# Welton estimate of the Lamb shift

## Statement

A nonrelativistic electron of mass $m$ and charge $-e$ is attracted to a point nucleus by $V=-Z\alpha\hbar c/r$. Here $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, $\lambda=\hbar/mc$ and $a_0=\lambda/\alpha$. Three premises define the estimate:

1. The vacuum field acts in the dipole approximation within the band $k_{\min}<k<k_{\max}$, with $L=\ln(k_{\max}/k_{\min})$.
2. The electron responds to this band as a free particle, with displacement $\delta\mathbf r$.
3. The shift is the vacuum average of $V(\mathbf r+\delta\mathbf r)-V(\mathbf r)$ in the unperturbed orbital $\psi$.

Then

$$\langle\delta r^2\rangle=\frac{2\alpha}{\pi}\lambda^2L,\tag{1}$$

and, to first order in $\langle\delta r^2\rangle$, with $\rho_0=|\psi(0)|^2$,

$$\Delta E_W=\frac16\langle\delta r^2\rangle\langle\nabla^2V\rangle=\frac43Z\alpha^2\hbar c\,\lambda^2\rho_0L.\tag{2}$$

Hydrogenic s states have $\rho_0=Z^3/(\pi n^3a_0^3)$, so

$$\Delta E_W=\frac{4\alpha(Z\alpha)^4mc^2}{3\pi n^3}L.\tag{3}$$

For $l>0$, $\rho_0$ and $\Delta E_W$ vanish.

## Proof

A mode of frequency $\omega=ck$ in a volume $\Omega$ has mean square field $\hbar\omega/(2\varepsilon_0\Omega)$ and displaces the electron by $e\mathbf E/(m\omega^2)$. Both polarisations together supply $\Omega k^2dk/\pi^2$ modes, so

$$\langle\delta r^2\rangle=\frac{e^2\hbar}{2\pi^2\varepsilon_0m^2c^3}\int_{k_{\min}}^{k_{\max}}\frac{dk}{k},$$

which is (1). Since $\langle\delta r_i\rangle=0$ and isotropy gives $\langle\delta r_i\delta r_j\rangle=\delta_{ij}\langle\delta r^2\rangle/3$, the averaged Taylor expansion begins with $\langle\delta r^2\rangle\nabla^2V/6$. Poisson's equation, $\nabla^2V=4\pi Z\alpha\hbar c\,\delta^3(\mathbf r)$, then gives (2).

## Three-oscillator model

Each displacement component is linear in the mode operators, so

$$\delta r_i=\frac{s}{\sqrt2}(b_i+b_i^\dagger),\qquad s^2=\frac23\langle\delta r^2\rangle,$$

where $b_i$ is a normalised combination of annihilation operators. Isotropy makes $[b_i,b_j^\dagger]=\delta_{ij}$. Three independent oscillators in their ground state therefore carry the whole displacement, with probability density $(\pi s^2)^{-3/2}e^{-\delta r^2/s^2}$.

By Gauss's law, averaging over this Gaussian replaces $1/r$ by $\operatorname{erf}(r/s)/r$. For a spherical density $\rho(r)$, to all orders in $s$,

$$\Delta E=4\pi Z\alpha\hbar c\,s^2\int_0^\infty u\,\operatorname{erfc}(u)\,\rho(su)\,du.\tag{4}$$

**Constant density.** Because $\int_0^\infty u\operatorname{erfc}u\,du=1/4$, the shift is $\pi Z\alpha\hbar c\,s^2\rho_0$. This equals (2) exactly, for any $s$.

**Density with a cusp.** Take $\rho=\rho_0e^{-2Zr/a_0}$, which satisfies Kato's cusp condition for an s orbital. With $x=Zs/a_0$, integration by parts gives

$$\int_0^\infty e^{-2xu}\operatorname{erfc}u\,du=\frac{1-e^{x^2}\operatorname{erfc}x}{2x}.$$

Applying $-2\,d/dx$ turns (4) into $\Delta E=f(x)\,\Delta E_W$, where

$$f(x)=\frac{1-2x/\sqrt\pi-(1-2x^2)\,e^{x^2}\operatorname{erfc}x}{x^2}.$$

Inserting $1-2xu<e^{-2xu}<1$ in (4) yields

$$1-\frac{8x}{3\sqrt\pi}<f(x)<1,\tag{5}$$

so the model recovers (2) as $x\to0$.

## Model of the caesium 6s electron

By premises 1 and 2 all electrons share one displacement, which leaves their mutual repulsion unchanged. The valence shift therefore involves the full nuclear charge, $Z$ = 55.

Assume the cusp density in (4), with $\rho_0$ = 3 $a_0^{-3}$, and assume the cutoffs $k_{\max}=1/\lambda$ and $k_{\min}=(Z\alpha)^2/\lambda$. The results belong to this model.

| Quantity | Value |
|---|---|
| Logarithm $L$ | 1.83 |
| Root mean square displacement | 0.0356 pm |
| Cusp parameter $x$ | 0.0302 |
| General formula (2), $\Delta E_W$ | 4.25 meV |
| Three-oscillator model, $\Delta E$ | 4.06 meV |

The level rises. The cusp reduces the shift by 4.41 %, within the bound of 4.54 % from (5).

How far does the cusp pull the shift below the first-order result (2) as the displacement grows? The plot shows $\Delta E/\Delta E_W=f(x)$ between the two bounds of (5): it leaves the constant-density value 1 along the lower bound and then falls more slowly. The caesium model, at $x$ = 0.0302, lies where $f$ is still nearly linear, so the bound almost equals the actual reduction.

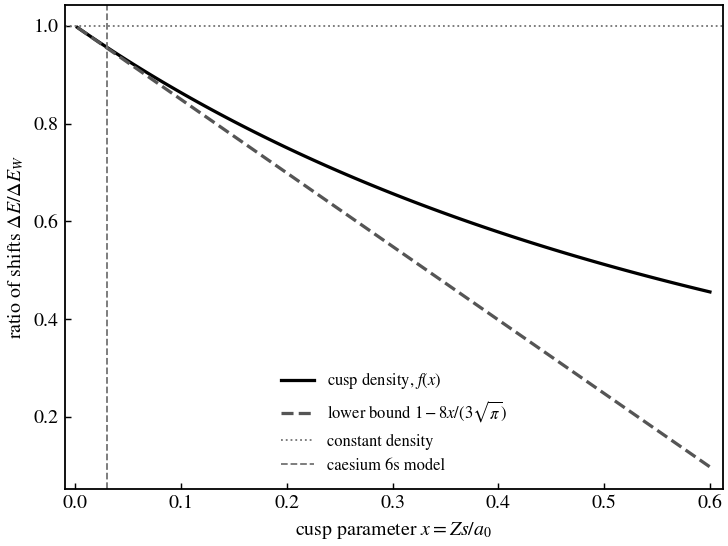

An unscreened hydrogenic 6s orbital of the same $Z$ has $\rho_0$ = 245 $a_0^{-3}$, for which (3) gives 347 meV with the same cutoffs. This exceeds the model's $\Delta E_W$ by the ratio of the densities at the nucleus, 81.7.